\section*{Water-assisted debonding in wet transfer: limits and scaling}

\subsection*{Statement}

A film (f) adheres to a flat, rigid substrate (s). The work of adhesion $W_{\rm dry}>0$ is the free energy per unit area needed to separate them reversibly in vapour, and $W_{\rm wet}$ is the same quantity when liquid water fills the gap. Water has surface tension $\gamma$ and contact angles $\theta_f$ on the lower face of the film and $\theta_s$ on the substrate. The angles are measured through the liquid, lie between $0$ and $\pi$, and enter formulas in radians. The premises are:
\begin{enumerate}
\item The surfaces are smooth, homogeneous and chemically unchanged, at constant temperature and pressure.
\item $W_{\rm dry}$ and both angles refer to the same vapour, and both angles obey Young's law.
\item The bonded interface holds no water and has the same free energy in both surroundings.
\item Water reaches the debonding front from an edge, and the separated surfaces end too far apart to interact.
\item The film is weightless and is unstrained while bonded.
\end{enumerate}

\paragraph{Criterion.} Immersion changes the work of adhesion to
\begin{equation}
W_{\rm wet}=W_{\rm dry}-\gamma(\cos\theta_f+\cos\theta_s),
\label{eq:wet}
\end{equation}
and water separates film and substrate spontaneously when $W_{\rm wet}<0$. In reduced form the condition is
\begin{equation}
w<\sigma,\qquad w=\frac{W_{\rm dry}}{\gamma},\qquad \sigma=\cos\theta_f+\cos\theta_s .
\label{eq:crit}
\end{equation}
Water weakens the bond if and only if $\theta_f+\theta_s<\pi$. For $w\ge2$ no pair of angles gives spontaneous debonding. For $w<1+\cos\theta_s$ it occurs when $\theta_f$ lies below the critical angle
\begin{equation}
\theta_c=\arccos(w-\cos\theta_s).
\label{eq:thc}
\end{equation}

\paragraph{Peeling.} Let the film be linearly elastic, with modulus $E$, thickness $t$ and stretching stiffness $K=Et$. For $W_{\rm wet}>0$, steady peeling under water at an angle $\phi$ between the detached arm and the bared substrate requires a force per unit width $P$ given by
\begin{equation}
P(1-\cos\phi)+\frac{P^2}{2K}=W_{\rm wet}.
\label{eq:peel}
\end{equation}

\paragraph{Float-off.} If the substrate enters a bath at inclination $\phi$ and the detached film floats with its upper face dry, the front advances when
\begin{equation}
w<\sigma+1-\cos\phi+\frac{k}{2},\qquad k=\frac{\gamma}{K}.
\label{eq:float}
\end{equation}
There are thus three regimes: spontaneous debonding for $w<\sigma$, float-off at a sufficient inclination for $\sigma<w<\sigma+2+k/2$, and debonding that needs an applied force for larger $w$.

\subsection*{Proof of the criterion}

Let $\gamma_{ij}$ be the free energy per unit area of the interface between phases $i$ and $j$, with v for vapour and l for liquid. Separation removes the film--substrate interface and creates two new ones:
\begin{equation}
W_{\rm dry}=\gamma_{fv}+\gamma_{sv}-\gamma_{fs},\qquad
W_{\rm wet}=\gamma_{fl}+\gamma_{sl}-\gamma_{fs}.
\end{equation}
Young's law for the two solids reads
\begin{equation}
\gamma_{fv}-\gamma_{fl}=\gamma\cos\theta_f,\qquad
\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta_s .
\end{equation}
Subtracting the two works eliminates $\gamma_{fs}$, and Young's law then gives Eq.~\eqref{eq:wet}. When the front of an immersed, unloaded film advances by $dL$, the upper face keeps its surroundings, so the free energy per unit width changes by $W_{\rm wet}\,dL$. The advance lowers it when $W_{\rm wet}<0$.

The sum of cosines factorises:
\begin{equation}
\sigma=2\cos\frac{\theta_f+\theta_s}{2}\,\cos\frac{\theta_f-\theta_s}{2}.
\end{equation}
The second cosine is positive for $|\theta_f-\theta_s|<\pi$, so $\sigma$ is positive for $\theta_f+\theta_s<\pi$ and negative for $\theta_f+\theta_s>\pi$. The bound $\sigma\le2$ excludes debonding for $w\ge2$. Finally, $w<\sigma$ means $\cos\theta_f>w-\cos\theta_s$, and since the cosine decreases on $[0,\pi]$ this gives Eq.~\eqref{eq:thc}. The criterion is symmetric in the two angles, so each result for one holds for the other on exchange.

\subsection*{Dimensional analysis}

The quantities $W_{\rm dry}$, $\gamma$, $K$ and $P$ all have the dimension of force per length. They form three independent ratios, $w$, $k$ and $P/\gamma$, which together with the three angles fix the problem. Neither a length nor a time can be built from them. The thresholds are therefore independent of the lateral size of the film, and they set no rate. Thickness enters through $k=\ell/t$, where $\ell=\gamma/E$, and is absent from Eq.~\eqref{eq:crit}. Limits in $\gamma$ are taken at fixed contact angles, so for the criterion small $\gamma$ means large $w$.

Two functions carry the limits below. The first is
\begin{equation}
A(x)=\arccos(1-x)=2\arcsin\sqrt{\frac{x}{2}}
=\sqrt{2x}\left[1+\frac{x}{12}+O(x^2)\right],
\label{eq:A}
\end{equation}
for $0\le x\le2$. The expansion follows from $\arcsin y=y+y^3/6+\dots$, and the behaviour near $x=2$ from $A(x)=\pi-A(2-x)$. The second is the positive root $H$ of $H+uH^2=1$, expanded with the binomial series:
\begin{equation}
H(u)=\frac{2}{1+\sqrt{1+4u}}=
\begin{cases}
1-u+O(u^2), & u\ll1,\\[4pt]
u^{-1/2}\left[1-\dfrac{1}{2\sqrt u}+O(u^{-1})\right], & u\gg1.
\end{cases}
\label{eq:H}
\end{equation}
A crossover is defined as the point where two leading terms or asymptotes are equal in magnitude. For $H$ it lies at $u=1$, where $H$ is 0.618 times either asymptote.

\subsection*{Limits in the dry adhesion}

\paragraph{Strong and weak adhesion.} For $\sigma\ne0$, Eq.~\eqref{eq:wet} can be written in two ways:
\begin{equation}
W_{\rm wet}=W_{\rm dry}\left(1-\frac{\sigma}{w}\right)=-\gamma\sigma\left(1-\frac{w}{\sigma}\right).
\end{equation}
For $w\gg|\sigma|$ immersion is a relative correction of magnitude at most $2/w$. For $w\ll|\sigma|$ the wetting term dominates and the dry adhesion is the correction. The crossover is $w=|\sigma|$, which for positive $\sigma$ is the debonding threshold itself.

\paragraph{Critical angle at small $w$.} Write $\theta_c=\pi-\theta_s-\Delta$. Equation~\eqref{eq:thc} becomes
\begin{equation}
\cos(\theta_s+\Delta)=\cos\theta_s-w .
\label{eq:Delta}
\end{equation}
To second order, $\Delta\sin\theta_s+\tfrac12\Delta^2\cos\theta_s=w$. One iteration gives, for $w\ll\sin^2\theta_s$,
\begin{equation}
\theta_c=\pi-\theta_s-\frac{w}{\sin\theta_s}+\frac{w^2\cos\theta_s}{2\sin^3\theta_s}+O(w^3).
\end{equation}
At $\theta_s=0$, Eq.~\eqref{eq:Delta} gives instead $\Delta=A(w)\simeq\sqrt{2w}\,(1+w/12)$. When $\theta_s$ and $w$ are both small, expanding both cosines yields $(\theta_s+\Delta)^2=\theta_s^2+2w$, so that to leading order
\begin{equation}
\Delta=\frac{w}{\theta_s}\,H\!\left(\frac{w}{2\theta_s^2}\right).
\end{equation}
On a strongly hydrophilic substrate $\Delta$ thus changes from linear to square-root growth at $w_\times=2\theta_s^2$.

\paragraph{Intermediate $w$.} The critical angle passes through $\pi/2$ at $w=\cos\theta_s$. Below this value a hydrophobic film with $\pi/2<\theta_f<\theta_c$ debonds, because the gain from wetting the substrate pays for both the bond and the wetting of the film. Above it the film has to be hydrophilic.

\paragraph{Closing of the window.} With $\xi=1+\cos\theta_s-w$, Eq.~\eqref{eq:thc} reads $\theta_c=A(\xi)$. For small positive $\xi$,
\begin{equation}
\theta_c=\sqrt{2\xi}\left[1+\frac{\xi}{12}+O(\xi^2)\right],
\label{eq:close}
\end{equation}
so the range of film angles that debond closes as a square root.

\subsection*{Limits in the contact angles}

The sensitivity to either angle is $\partial W_{\rm wet}/\partial\theta=\gamma\sin\theta$. It is greatest at $\pi/2$ and vanishes at $0$ and $\pi$. Reducing $\theta_s$ to zero lowers $W_{\rm wet}$ by $\gamma(1-\cos\theta_s)\simeq\tfrac12\gamma\theta_s^2(1-\theta_s^2/12)$. For small $\theta_s$ the film angle has three regimes.

\paragraph{Well-wetted film.} Put $\theta_f=r\cos\alpha$, $\theta_s=r\sin\alpha$, $\eta=2-w$ and $m=\cos^4\alpha+\sin^4\alpha$. The threshold $w=\sigma$ becomes $r^2/2-mr^4/24+\dots=\eta$, whence
\begin{equation}
\theta_f^2+\theta_s^2=2\eta\left[1+\frac{m\eta}{6}+O(\eta^2)\right].
\end{equation}
As $w\to2$ the debonding region of the angle plane approaches a quarter disc of radius $\sqrt{2\eta}$.

\paragraph{Nearly neutral film.} With $\theta_f=\pi/2+\delta$,
\begin{equation}
\sigma=1-\delta-\frac{\theta_s^2}{2}+\frac{\delta^3}{6}+\frac{\theta_s^4}{24}+\dots
\label{eq:neutral}
\end{equation}
The threshold adhesion is $\gamma$ at leading order. The film supplies the larger correction when $|\delta|>\theta_s^2/2$, and the substrate when $|\delta|<\theta_s^2/2$.

\paragraph{Strongly hydrophobic film.} With $\theta_f=\pi-\psi$,
\begin{equation}
\sigma=\frac{\psi^2-\theta_s^2}{2}-\frac{\psi^4-\theta_s^4}{24}+\dots
\end{equation}
The constant terms of the two cosines cancel, and at leading order debonding requires $\psi^2>\theta_s^2+2w$.

\subsection*{Peeling: proof and limits in angle and thickness}

Take the interface energies per unstrained area to be independent of strain, and let the bend at the front travel without change of shape, so that its energy is constant. The arm has strain $\varepsilon=P/K$. An advance $dL$ moves the loaded end by $(1+\varepsilon-\cos\phi)\,dL$ along the force and stores the elastic energy $\tfrac12K\varepsilon^2dL$. Equating the work of the force to the stored energy plus $W_{\rm wet}\,dL$ gives Eq.~\eqref{eq:peel}.

With $a=1-\cos\phi$, the ratio $Pa/W_{\rm wet}$ obeys the defining equation of $H$:
\begin{equation}
P=\frac{W_{\rm wet}}{a}\,H(u),\qquad u=\frac{W_{\rm wet}}{2Ka^2}.
\end{equation}
Equation~\eqref{eq:H} then yields
\begin{equation}
P\simeq
\begin{cases}
\dfrac{W_{\rm wet}}{a}\left(1-\dfrac{W_{\rm wet}}{2Ka^2}\right), & u\ll1,\\[10pt]
\sqrt{2KW_{\rm wet}}\left(1-a\sqrt{\dfrac{K}{2W_{\rm wet}}}\right), & u\gg1.
\end{cases}
\end{equation}
For a thick film or a steep angle, the leading force is independent of thickness and linear in $W_{\rm wet}$. For a thin film or a shallow angle it scales as $(tW_{\rm wet})^{1/2}$. Dry peeling obeys the same equations with $W_{\rm dry}$, so immersion multiplies the force by $W_{\rm wet}/W_{\rm dry}$ when both peels are in the first regime, and by the square root of this ratio when both are in the second.

The crossover $u=1$ lies at $a_\times=\sqrt{W_{\rm wet}/2K}$. Expressed as an angle for $W_{\rm wet}\ll K$, or as a thickness at fixed angle, it is
\begin{equation}
\phi_\times=A(a_\times)\simeq\left(\frac{2W_{\rm wet}}{K}\right)^{1/4}\left(1+\frac{a_\times}{12}\right),\qquad
t_\times=\frac{W_{\rm wet}}{2Ea^2}.
\end{equation}

\subsection*{Float-off: proof and limits}

Let the bath be large and flat, and treat the bend as a sharp corner at the water level, where the hydrostatic pressure vanishes. Water fills a wedge of angle $\phi$ between the substrate and the floating film. An advance $dL$ shifts the waterline horizontally and widens the bath surface by $\cos\phi\,dL$, while the released film covers $(1+\varepsilon)\,dL$ of it. The free energy $F$ per unit width changes at the rate
\begin{equation}
\frac{dF}{dL}=W_{\rm wet}+\frac{K\varepsilon^2}{2}-\gamma(1+\varepsilon-\cos\phi).
\end{equation}
This is least at $\varepsilon=k$, where it equals $W_{\rm wet}-\gamma(1-\cos\phi+k/2)$. Requiring a negative value proves Eq.~\eqref{eq:float}. The water surface therefore acts as a peeling force $P=\gamma$.

With $\chi=w-\sigma-k/2$, the threshold inclination for $0<\chi<2$ is
\begin{equation}
\phi_0=A(\chi)\simeq
\begin{cases}
\sqrt{2\chi}\,(1+\chi/12), & \chi\ll1,\\[4pt]
\pi-\sqrt{2(2-\chi)}\,\left[1+(2-\chi)/12\right], & 2-\chi\ll1.
\end{cases}
\end{equation}
For $\chi\le0$ any inclination suffices, and for $\chi\ge2$ none does.

\subsection*{Numbers for MoS$_2$ on hydrophilic sapphire}

The model takes the assumed values $\gamma=$ 72 mJ/m$^2$, $\theta_s=$ 20$^\circ$ for the sapphire and $\theta_f=$ 80$^\circ$ for the film, with three assumed dry adhesions, cases A to C in the table. All results are those of this model.

The compiled values for bulk 2H-MoS$_2$ are the lattice constant $c=$ 12.294 \AA{} (arXiv:1605.07067) and $C_{11}=$ 238 GPa (Guerrero 2021). The model assumes a monolayer with $t=c/2=$ 0.615 nm and $E=C_{11}$. Then $K=$ 146 N/m, $\ell=$ 0.303 pm and $k=$ 0.00049.

The angles give $\sigma=$ 1.1133, against 1.1136 from the first three terms of Eq.~\eqref{eq:neutral}. The film offset $|\delta|=$ 10$^\circ$ exceeds the crossover value $\theta_s^2/2$, which corresponds to 3.5$^\circ$. The film angle changes $W_{\rm wet}$ by 1.24 mJ/m$^2$ per degree and the substrate angle by 0.430 mJ/m$^2$ per degree. Reducing $\theta_s$ to zero would lower $W_{\rm wet}$ by 4.34 mJ/m$^2$.

In increasing order of $W_{\rm dry}$, the crossovers and thresholds are:
\begin{itemize}
\item $2\gamma\theta_s^2=$ 17.5 mJ/m$^2$, where $\Delta$ passes from linear to square-root growth;
\item $\gamma\cos\theta_s=$ 67.7 mJ/m$^2$, the limit for hydrophobic films;
\item $\gamma\sigma=$ 80.2 mJ/m$^2$, the limit of spontaneous debonding for the model film;
\item $\gamma(1+\cos\theta_s)=$ 140 mJ/m$^2$, that limit for a film with $\theta_f=0$;
\item $\gamma(\sigma+2+k/2)=$ 224 mJ/m$^2$, the limit of float-off for the model film.
\end{itemize}

\begin{center}
\begin{tabular}{lccc}
\hline
 & A & B & C\\
\hline
$W_{\rm dry}$ (mJ/m$^2$, assumed) & 60 & 120 & 300\\
$w$ & 0.833 & 1.67 & 4.17\\
$W_{\rm wet}$ (mJ/m$^2$) & $-20.2$ & 39.8 & 219.8\\
$\theta_c$ (degrees) & 96.1 & 43.4 & none\\
$\phi_0$ (degrees) & any & 63.5 & none\\
$P$ at $\phi=\pi/2$ (mN/m) & -- & 39.8 & 219.7\\
$P$ at $\phi=0$ (N/m) & -- & 3.41 & 8.02\\
$\phi_\times$ (degrees) & -- & 8.8 & 13.4\\
\hline
\end{tabular}
\end{center}

Case A debonds spontaneously, and would do so for a hydrophobic film with $\theta_f$ below its $\theta_c$.

Case B stays bonded when immersed but floats off at inclinations above $\phi_0$. Here $\xi=$ 0.273, and Eq.~\eqref{eq:close} gives a critical angle of 42.3$^\circ$ at leading order and 43.3$^\circ$ with the first correction. Immersion multiplies the peeling force by 0.332 at $\phi=\pi/2$ and by 0.576 at $\phi=0$.

Case C needs an applied force. At $\phi=\pi/2$ its crossover thickness is $t_\times=$ 0.462 pm, less than a thousandth of the monolayer thickness. At this angle a film of one or more layers therefore peels with $P$ equal to $W_{\rm wet}$ to within one part in a thousand.

The plot below shows the limits of $W_{\rm dry}$ for spontaneous debonding and for float-off at $\phi=\pi/2$ and $\phi=\pi$ against the film angle, for the monolayer with $\gamma=$ 72 mJ/m$^2$ and $\theta_s=$ 20$^\circ$. Each process occurs below its curve, and the three limits fall in parallel as $\theta_f$ grows, with spontaneous debonding ending at $\theta_f=$ 160$^\circ$. The points at $\theta_f=$ 80$^\circ$ are, from bottom to top, case A in the spontaneous regime, case B in the float-off regime and case C above all three curves, where a force must be applied.

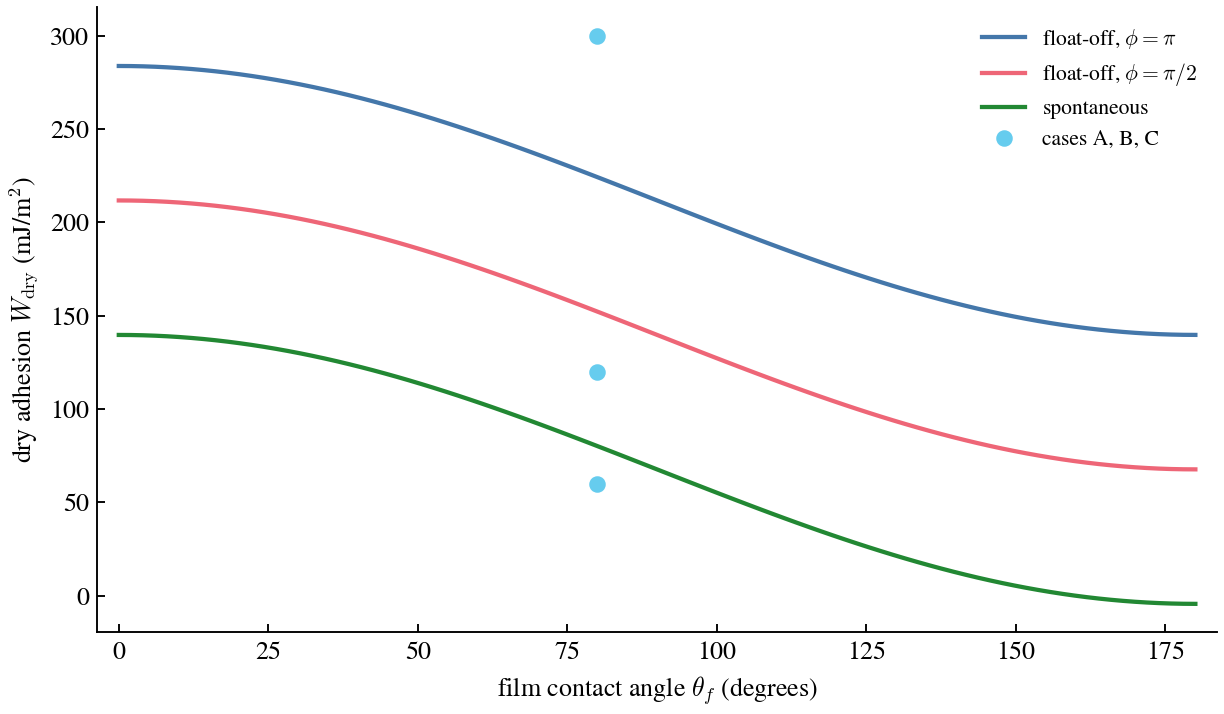

